# Boson–vortex duality: stiffness and charge from the force between vortices

**At the starting action.** Units are SI, with $\hbar=1$ until it is restored. Coordinates are $(t,x,y)$, $\epsilon^{012}=1$, $a\,db=\epsilon^{\mu\nu\lambda}a_\mu\partial_\nu b_\lambda$ and $A_\mu=(-V,A_x,A_y)$; $B$ is the magnetic field normal to the plane. Bosons of signed charge $q$ have phase $\varphi$, current $J^\mu=(\rho,\mathbf J)$, constant stiffness $K$ (an energy) and constant compressibility $\chi$. Vortex cores are points, and $\delta\rho=\rho-\rho_0$ is the departure from the mean density. A field $a$, absent for $m=0$, attaches $m$ flux quanta to each boson:

$$L=-J^\mu(\partial_\mu\varphi-qA_\mu-a_\mu)+\frac{\mathbf J^2}{2K}-\frac{\delta\rho^2}{2\chi}+\frac{a\,da}{4\pi m}.$$

Eliminating $\mathbf J$ gives the kinetic energy $\tfrac12K(\nabla\varphi-q\mathbf A-\mathbf a)^2$, which identifies $K$.

**At "write the current as a curl".** The smooth part of $\varphi$ is a Lagrange multiplier that imposes $\partial_\mu J^\mu=0$. On the plane this is solved by $J^\mu=\epsilon^{\mu\nu\lambda}\partial_\nu b_\lambda/2\pi$. With the dual electric field $\mathcal E_i=\partial_ib_0-\partial_tb_i$, the spatial current is $\mathbf J=(\mathcal E_y,-\mathcal E_x)/2\pi$.

A vortex has integer strength $l$ if $\varphi$ falls by $2\pi l$ on an anticlockwise circuit. Its number current $j$ then obeys $lj^\mu=-\epsilon^{\mu\nu\lambda}\partial_\nu\partial_\lambda\varphi_v/2\pi$, where $\varphi_v$ is the singular part of the phase. Integration by parts turns $-J^\mu\partial_\mu\varphi_v$ into $l\,b\cdot j$. Varying $a$ gives $a=-mb$ up to a gauge transformation, so

$$L=-\frac{m}{4\pi}b\,db+\frac{q}{2\pi}A\,db+l\,b\cdot j+\frac{\mathcal E^2}{8\pi^2K}-\frac{\delta\rho^2}{2\chi}.\tag{1}$$

**At "drop the last two terms".** They contain one derivative more than $b\,db$, and the comparison defines a length. Take $m>0$, $V=0$, static vortices and a uniform field with $qB=2\pi m\rho_0$. The first two terms of (1) combine into $-mb_0\,\delta\rho$. Variation gives $\delta\rho=-m\chi b_0$ and

$$(\nabla^2-\xi^{-2})\,b_0=4\pi^2K\,lj^0,\qquad \xi=\frac{1}{2\pi m\sqrt{K\chi}}.$$

Integrating over the plane shows that a vortex binds $l/m$ bosons. The first three terms of (1), the hydrodynamic action, describe slow motion at distances large compared with $\xi$.

**At "integrate out $b$".** Write $j^\mu=\epsilon^{\mu\nu\lambda}\partial_\nu c_\lambda/2\pi$, with $c_\mu=\sum_n\partial_\mu\arg(\mathbf r-\mathbf r_n(t))$ for vortices at $\mathbf r_n$. The hydrodynamic action is stationary at $b=(qA+lc)/m$, where

$$L=\frac{q^2}{4\pi m}A\,dA+\frac{ql}{m}A\cdot j+\frac{l^2}{2m}c\cdot j.$$

The first term gives $qJ_x=q^2E_y/2\pi m$, and the second gives the vortex charge $q^*$. In an anticlockwise exchange each of two vortices sees the direction to the other turn by $\pi$. With self-interaction omitted, $\int c\cdot j=2\pi$, which fixes the exchange phase $\theta$:

$$\sigma_{xy}=\frac{q^2}{mh},\qquad q^*=\frac{lq}{m},\qquad\theta=\frac{\pi l^2}{m}.$$

For odd $m$ and $q=-e$, with $e$ the elementary charge, the vortex $l=m$ is a fermion of charge $-e$: the electron.

**At "set $m=0$".** These three results divide by $m$, and $\xi$ diverges, so the superconductor must be taken from (1) with its last two terms kept. Varying $b_0$ gives the dual Gauss law

$$\nabla\cdot\boldsymbol{\mathcal E}=4\pi^2K\left(lj^0+\frac{qB}{2\pi}\right).\tag{2}$$

A vortex at rest feels the force $l\boldsymbol{\mathcal E}$. For $B=0$, two vortices a distance $r$ apart therefore interact with the radial force $F=2\pi Kl_1l_2/r$, positive for repulsion. Their potential is logarithmic, and it contains $K$ but not $q$.

**At "logarithmic forces".** The charge enters through the field that the currents themselves produce. Take an infinite film of zero thickness in vacuum, without applied field. At in-plane wavenumber $k$, Ampère's law gives $\mathbf A_k=\mu_0q\mathbf J_k\,e^{-k|z|}/2k$. The curl of $\mathbf J$ is $-\nabla\cdot\boldsymbol{\mathcal E}/2\pi$, so in the film $B_k=-\mu_0q(\nabla\cdot\boldsymbol{\mathcal E})_k/4\pi k$. Inserting this in (2), and restoring $\hbar$ in the screening length,

$$(\nabla\cdot\boldsymbol{\mathcal E})_k=\frac{4\pi^2Kl\,k}{k+1/\Lambda},\qquad\Lambda=\frac{2\hbar^2}{\mu_0q^2K}.\tag{3}$$

Here $\Lambda$ is the Pearl length. The pair potential, $-l_2$ times the $b_0$ of the first vortex, is

$$U=2\pi Kl_1l_2\int_0^\infty\frac{\mathrm J_0(kr)\,dk}{k+1/\Lambda}=2\pi Kl_1l_2\int_0^\infty\frac{e^{-ur/\Lambda}\,du}{\sqrt{1+u^2}}.$$

The second form follows by writing the denominator as an integral over an exponential and using the Laplace transform of the Bessel function $\mathrm J_0$. Differentiating and integrating by parts,

$$F=\frac{2\pi Kl_1l_2}{r}\,g(r/\Lambda),\qquad g(w)=\int_0^\infty\frac{e^{-wu}\,du}{(1+u^2)^{3/2}}.\tag{4}$$

Since $g(0)=1$, the logarithmic law holds for $r\ll\Lambda$. At large $w$, $g\to1/w$, so $F\to4\pi\hbar^2l_1l_2/\mu_0q^2r^2$. Short distances thus measure $K$, and long distances measure $|q|$.

**At "the parameters are phenomenological": an inverse problem.** The following forces between two vortices with $l_1=l_2=1$ in a model superconducting film are made for the exercise. Each $\ln F$ has an independent error of standard deviation $\eta$, equal to 2 %, and the separations are taken as error-free. Find $K$, $\Lambda$ and $|q|$.

| $r$ (µm) | $F$ (fN) |
|---|---|
| 1 | 123 |
| 2 | 54.4 |
| 4 | 24 |
| 8 | 8.98 |
| 16 | 3.05 |
| 32 | 0.935 |

The product $Fr$, constant for a logarithmic potential, falls by a factor of 4.1 across the table. We therefore fit (4).

**At "fit".** Put $y_i=\ln F_i$ for the $N=6$ points. Small changes of the parameters give

$$\delta y_i=\delta\ln K+s_i\,\delta\ln\Lambda,\qquad s_i=-\left.\frac{wg'(w)}{g(w)}\right|_{w=r_i/\Lambda}.$$

The sensitivity $s$ tends to 0 at short and to 1 at long distance. This is a straight line in $s$. With bars for means over the points and $v=\overline{(s-\bar s)^2}$, least squares gives

$$\delta\ln\Lambda=\frac{\sum_i(s_i-\bar s)\,\delta y_i}{Nv},\qquad\delta\ln K=\overline{\delta y}-\bar s\,\delta\ln\Lambda.\tag{5}$$

Insert the residuals for $\delta y_i$ and repeat until the corrections vanish. The result is a stiffness of 135 meV and a Pearl length of 7.84 µm. The squared residuals sum to 3.0 times $\eta^2$, for four degrees of freedom. The $s_i$ run from 0.10 to 0.82, with mean 0.418 and $v$ = 0.0655.

How close do the data come to the two limits that measure $K$ and $|q|$? The plot shows $Fr/2\pi$ for the six points and for (4) with $l_1=l_2=1$ and the fitted parameters, together with the short-distance limit $K$ and the long-distance limit $K\Lambda/r\propto1/q^2r$, which meet at $r=\Lambda$. The data span the crossover without reaching either limit: the fitted curve lies 11 % below $K$ at the shortest separation in the table and 11 % below $K\Lambda/r$ at the longest.

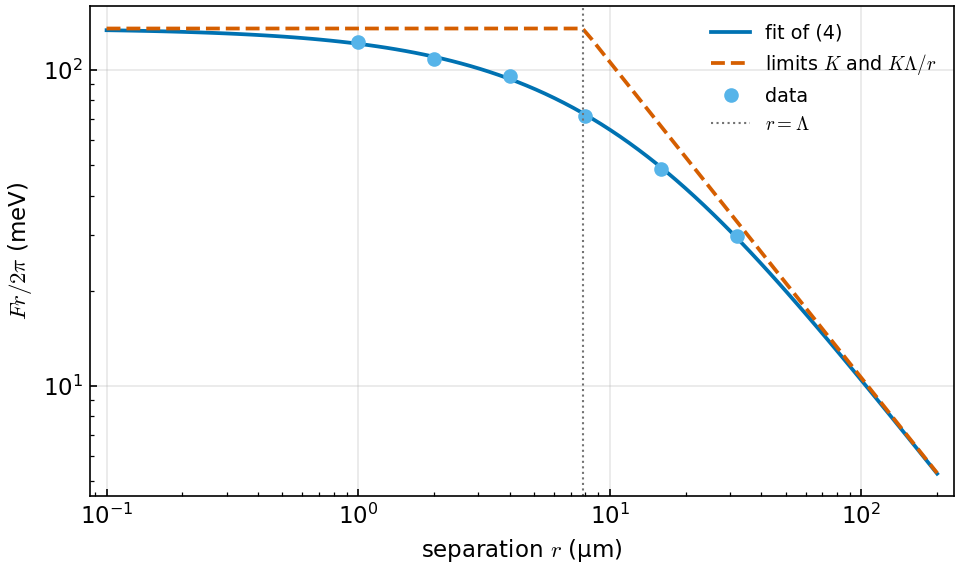

**At "with errors".** Now let $\delta y_i$ in (5) be the data errors, and work to first order. The mean $\overline{\delta y}$ has variance $\eta^2/N$, and the slope has variance $\eta^2/Nv$. They are uncorrelated because $\sum_i(s_i-\bar s)=0$. The height of the fitted line at $s$ therefore has variance $(\eta^2/N)[1+(s-\bar s)^2/v]$.

The height at $s=0$ is $\delta\ln K$. The height at $s=1$ is $\delta\ln(K\Lambda)$, which by (3) equals $-2\,\delta\ln|q|$. The standard deviations $\Delta$ are thus

$$\frac{\Delta K}{K}=\frac{\eta}{\sqrt N}\sqrt{1+\frac{\bar s^2}{v}},\qquad\frac{\Delta\Lambda}{\Lambda}=\frac{\eta}{\sqrt{Nv}},\qquad\frac{\Delta|q|}{|q|}=\frac{\eta}{2\sqrt N}\sqrt{1+\frac{(1-\bar s)^2}{v}}.$$

With $|q|=\hbar\sqrt{2/\mu_0K\Lambda}$, the model film has

- $K$ = (135.1 ± 2.1) meV,
- $\Lambda$ = (7.84 ± 0.25) µm,
- $|q|/e$ = 2.02 ± 0.02.

The boson charge agrees with that of an electron pair within one standard deviation. Its sign is undetermined, since (4) depends on $q^2$. If the three shortest separations were kept and the rest discarded, the relative error of $|q|$ at the same parameters would rise from 1.0 % to 5.8 %.

**At "a good fit".** Two calibration errors leave the residuals unchanged. Multiplying all forces by a factor $f$ multiplies $K$ by $f$ and leaves $\Lambda$ fixed, so $|q|$ is divided by $\sqrt f$. Multiplying all separations by $f$ multiplies both $K$ and $\Lambda$ by $f$, so $|q|$ is divided by $f$. To first order, an error of 2.0 % in the force scale, or of 1.0 % in the length scale, shifts the inferred charge by one statistical standard deviation.